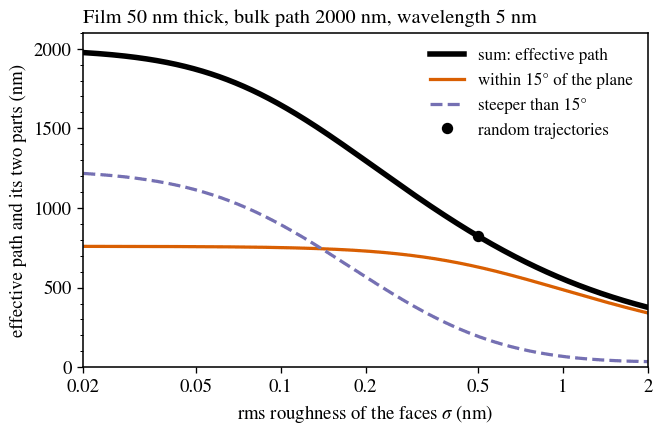

A scanning tip measures the roughness $\sigma$. Heat flow measures the film's conductivity, to which each phonon group contributes in proportion to its effective path: its bulk path as shortened by the faces. Phase connects them.

Take a phonon of wavenumber $q=2\pi/(5\text{ nm})$, travelling at angle $\alpha$ to the film plane. A height error $\eta$ shifts its reflected phase by $2q\eta\sin\alpha$. Averaged over a gently rough face, a small fraction $4q^2\sigma^2\sin^2\alpha$ of the power leaves the mirror direction. The model, a Boltzmann calculation for this one phonon group, lets that part forget its drift.

Next, count hits. At 30°, a 2000 nm path crosses the 50 nm film $2000\times0.5/50=20$ times. Roughness therefore rivals bulk scattering when each hit loses about 1/20:

$$\sigma\approx\frac{\sqrt{1/20}}{2q\sin30^\circ}\approx0.18\text{ nm}.$$

Find that roughness on the dashed curve and compare its height with the left end.

At 7.5° there are only about 5 hits, each gentler, and the same sum gives 1.3 nm. The orange curve indeed bends down much later. The dashed curve, already falling, drops below it near 0.14 nm; from there shallow phonons carry most of this group's heat.

Now read up from the tip's $\sigma$ to the black curve: 0.5 nm gives about 820 nm. Adding all groups, each with its own curve, predicts the conductivity. If scattered phonons kept some drift, it would be higher.